# The radial Kohn–Sham equation: limits and scales in magnesium

**Student:** The Kohn–Sham potential depends on the density, and a p orbital isn't spherical. Why should a radial equation be enough?

**Lecturer:** Take a nonrelativistic, spin-unpolarized atom with $N$ electrons and a fixed point nucleus of charge $Z$, in Hartree atomic units. Suppose the potential is spherical. The orbitals are then $u_{\nu l}(r)Y_{lm}/r$, with principal quantum number $\nu$ and $\int_0^\infty u_{\nu l}^2\,dr=1$. Share the $f_{\nu l}$ electrons of each shell equally among its $m$ values, which covers closed and spherically averaged shells. Since $\sum_m|Y_{lm}|^2=(2l+1)/4\pi$,

$$n(r)=\sum_{\nu l}\frac{f_{\nu l}\,u_{\nu l}^2(r)}{4\pi r^2}.$$

This spherical density returns a spherical potential, so the supposition is self-consistent. Separating the Laplacian gives

$$-\frac12u''+\left[\frac{l(l+1)}{2r^2}-\frac Zr+v_H+v_{xc}\right]u=\varepsilon u,\tag{1}$$

and Newton's shell theorem gives the Hartree potential,

$$v_H(r)=\frac{Q(r)}r+\int_r^\infty4\pi r'n(r')\,dr',\qquad Q(r)=\int_0^r4\pi r'^2n(r')\,dr'.\tag{2}$$

As our model, take local exchange without correlation, $v_{xc}=v_x=-(3n/\pi)^{1/3}$. Magnesium will mean this model with $Z=N=$ 12 and occupations $1s^{2}\,2s^{2}\,2p^{6}\,3s^{2}$.

## Dimensional analysis

**Student:** Atomic units hide the constants. How many parameters are left?

**Lecturer:** The constants $\hbar$, $m_e$ and $e^2/4\pi\epsilon_0$ have no dimensionless combination. They fix the length $a_0=4\pi\epsilon_0\hbar^2/m_ee^2$, which is 0.529 Å, and the hartree $E_h=\hbar^2/m_ea_0^2$, which is 27.2 eV. Now treat $Z$ as continuous and put $x=Zr$, $u=\sqrt Z\,w(x)$, $n=Z^3\tilde n(x)$. Both $v_H$ and $v_x$ acquire one factor of $Z$. With tildes marking the potentials built from $\tilde n$,

$$-\frac12w''+\left[\frac{l(l+1)}{2x^2}-\frac1x+\frac{\tilde v_H+\tilde v_x}{Z}\right]w=\frac{\varepsilon}{Z^2}\,w.\tag{3}$$

At fixed occupations the single coupling is $1/Z$. For magnesium the length unit $a_0/Z$ is 0.0441 Å, and the energy unit $Z^2E_h$ is 3920 eV.

## Small radius

**Student:** Surely the repulsion of 12 electrons changes the behaviour at the nucleus.

**Lecturer:** Find the order at which it enters. For finite $n(0)$, the sum $v_H+v_x$ tends to a finite value $V_0$. Trying $u\propto r^s$ in (1) gives $s(s-1)=l(l+1)$, so $s=l+1$ or $s=-l$. The second root is not normalizable for $l\ge1$. For $l=0$ it gives an orbital proportional to $1/r$, whose Laplacian contains a delta function that nothing cancels. Keeping the first root and matching the next two powers,

$$u\propto r^{l+1}\left[1-\frac{Zr}{l+1}+\frac{Z^2/(l+1)+V_0-\varepsilon}{2l+3}\,r^2+\dots\right].$$

The interaction first appears at relative order $r^2$. Each shell contributes to $n$ a term proportional to $r^{2l}[1-2Zr/(l+1)+\dots]$. The value and slope at the origin therefore come from the s shells, which share one logarithmic slope. That is the cusp condition,

$$n'(0)=-2Z\,n(0).$$

**Student:** For any functional?

**Lecturer:** For any whose potential has a finite limit at the nucleus. A term $-\eta/r$ in $v_{xc}$ would replace $Z$ by $Z+\eta$. The Hartree potential has no such term: inserting $n\approx n(0)(1-2Zr)$ into (2) gives

$$v_H(r)=v_H(0)-\frac{2\pi}3\,n(0)\,r^2\,(1-Zr+\dots).$$

There are two crossovers here. The linear term of the density matches the constant term at the cusp length $1/(2Z)$, which is 0.0220 Å for magnesium. The centrifugal term exceeds the nuclear attraction for $r<l(l+1)/(2Z)$. That region is absent for s shells, extends to 0.0441 Å for the 2p shell, and grows as $l^2/(2Z)$ at large $l$.

## Large radius

**Student:** Far away, an electron should see the ion it left behind, so neutral magnesium should have a potential $-1/r$.

**Lecturer:** This model gives a different tail. Assume that every occupied eigenvalue is negative, and write $\kappa=\sqrt{-2\varepsilon}$. The density then decays exponentially, and so does $v_x$. Since $Q\to N$, the potential approaches $-q/r$ with $q=Z-N$. Substituting an exponential times a power series into (1) and matching the orders $1/r$ and $1/r^2$ gives

$$u\propto r^{\beta}e^{-\kappa r}\left(1+\frac br+\dots\right),\qquad\beta=\frac q\kappa,\qquad b=\frac{l(l+1)-\beta(\beta-1)}{2\kappa}.$$

The displayed correction is small for $r\gg|b|$. The Coulomb tail is attractive for $Z>N$ and repulsive for $Z<N$.

**Student:** But magnesium sits on the crossover $Z=N$, and for 3s both $\beta$ and $b$ vanish. Your correction has disappeared.

**Lecturer:** Exchange supplies the leading one. Take 3s as the highest occupied level, so that $n\propto e^{-2\kappa r}/r^2$ and $v_x\propto r^{-2/3}e^{-2\kappa r/3}$. This outlasts the Hartree remainder $v_H-N/r$, which carries the factor $e^{-2\kappa r}$. Put $u\propto e^{-\kappa r}(1+\delta)$. To first order, (1) becomes $\delta''-2\kappa\delta'=2v_x$. For $\kappa r\gg1$ each derivative brings a factor $-2\kappa/3$, so

$$\delta\approx\frac{9v_x}{8\kappa^2}=\left(\frac{3}{4}\right)^{2}\frac{v_x}{|\varepsilon|}.$$

The pure exponential thus sets in where $|v_x|\ll|\varepsilon|$, that is, at densities well below $n_\times=\pi|\varepsilon|^3/3$. With an assumed 3s eigenvalue of −0.15 hartree, $n_\times$ is 0.00353 electrons per $a_0^3$. The density's decay length $1/(2\kappa)$ is then 0.483 Å, or 21.9 times the cusp length.

## Large nuclear charge

**Student:** Why assume an eigenvalue? Equation (3) invites perturbation theory in $1/Z$.

**Lecturer:** Then keep magnesium's occupations and let $Z\to\infty$. The solutions of (3) become hydrogenic:

$$w_{1s}=2xe^{-x},\qquad w_{2s}=\frac{x}{\sqrt2}\left(1-\frac x2\right)e^{-x/2},$$

$$w_{2p}=\frac{x^2e^{-x/2}}{2\sqrt6},\qquad w_{3s}=\frac{2x}{3\sqrt3}\left(1-\frac{2x}3+\frac{2x^{2}}{3^{3}}\right)e^{-x/3}.$$

From here on, build $\tilde n$ from these functions, since their first-order changes affect the potential in (3) at order $1/Z^2$. Levels of a given $l$ are nondegenerate, so

$$\varepsilon_{\nu l}=-\frac{Z^2}{2\nu^2}+Za_{\nu l}+\dots,\qquad a_{\nu l}=\int_0^\infty w_{\nu l}^2\,(\tilde v_H+\tilde v_x)\,dx.$$

The two terms are equal in size at $Z_\times=2\nu^2a_{\nu l}$. Quadrature gives:

| Shell | $a_{\nu l}$ | $Z_\times$ | Two-term $\varepsilon$ at $Z=$ 12 (hartree) |
|---|---|---|---|
| 1s | 2.92 | 5.84 | −36.9 |
| 2s | 1.70 | 13.6 | 2.46 |
| 2p | 1.90 | 15.2 | 4.78 |
| 3s | 0.957 | 17.2 | 3.49 |

**Student:** Three of those eigenvalues are positive!

**Lecturer:** Because $Z=$ 12 lies below the crossovers of 2s, 2p and 3s. For those shells the correction exceeds the leading term, so the two-term series supplies no real $\kappa$ for the neutral atom. At large $Z$ it does show how the hydrogenic degeneracy lifts: 2s lies below 2p by $Z$ times 0.194 hartree.

How large must $Z$ be for the two-term series to bind each shell? With magnesium's occupations held fixed, each curve of $\varepsilon/Z^2$ against $Z$ passes through zero at its own $Z_\times$: only 1s is negative at $Z=$ 12, and all four are negative beyond $Z=$ 17.2. At larger $Z$ the curves approach the hydrogenic values $-1/(2\nu^2)$ from above, and those of 2s and 2p merge on this scale.

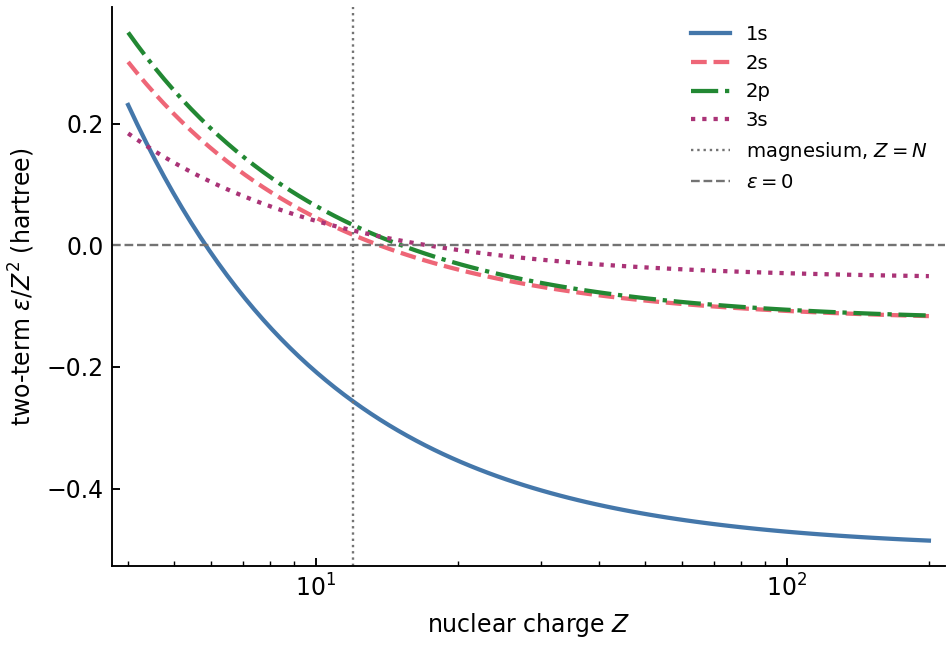

## Toward small nuclear charge

**Student:** Then is anything under control at $Z=$ 12?

**Lecturer:** A variational bound is. Let $E$ be the minimum of the model's energy functional at these occupations. Use the trial functions $\sqrt\zeta\,w_{\nu l}(\zeta r)$, which give orthonormal orbitals for every $\zeta>0$. By the hydrogenic virial theorem, their kinetic energy is $A\zeta^2$ and their nuclear energy is $-2AZ\zeta$, where $A=\sum f_{\nu l}/(2\nu^2)$ equals 2.11. The exchange energy whose functional derivative is $v_x$ equals $\tfrac34\int nv_x\,d^3r$. Hartree and exchange energies therefore add to $G\zeta$, with

$$G=\int_0^\infty4\pi x^2\,\tilde n\left(\tfrac12\tilde v_H+\tfrac34\tilde v_x\right)dx,$$

which evaluates to 10.7. Hence $E\le A\zeta^2-2AZ\zeta+G\zeta$. The choice $\zeta=Z$ gives the first-order energy $-AZ^2+GZ$, whose terms are equal in size at a nuclear charge $G/A$ of 5.07. Minimizing instead gives $\zeta=Z-\sigma$ with $\sigma=\tfrac{1}{2}G/A$, and for $Z>\sigma$,

$$E\le-A(Z-\sigma)^2=-AZ^2+GZ-A\sigma^2.$$

For magnesium $\sigma$ is 2.54 and the bound is -189.1 hartree. The first-order energy, -175.5 hartree, is thus too high by at least 13.6 hartree.

**Student:** And if I keep lowering $Z$?

**Lecturer:** The trial cloud's size diverges as $1/(Z-\sigma)$, and for $Z\le\sigma$ the trial energy has no minimum at positive $\zeta$. That threshold belongs to the trial family, whose members do not solve (1). The optimized trial density has $n'(0)/n(0)=-2(Z-\sigma)$, so it falls short of the cusp condition by the fraction $\sigma/Z$. The shortfall is 21.1 percent for magnesium and vanishes as $1/Z$ in the hydrogenic limit.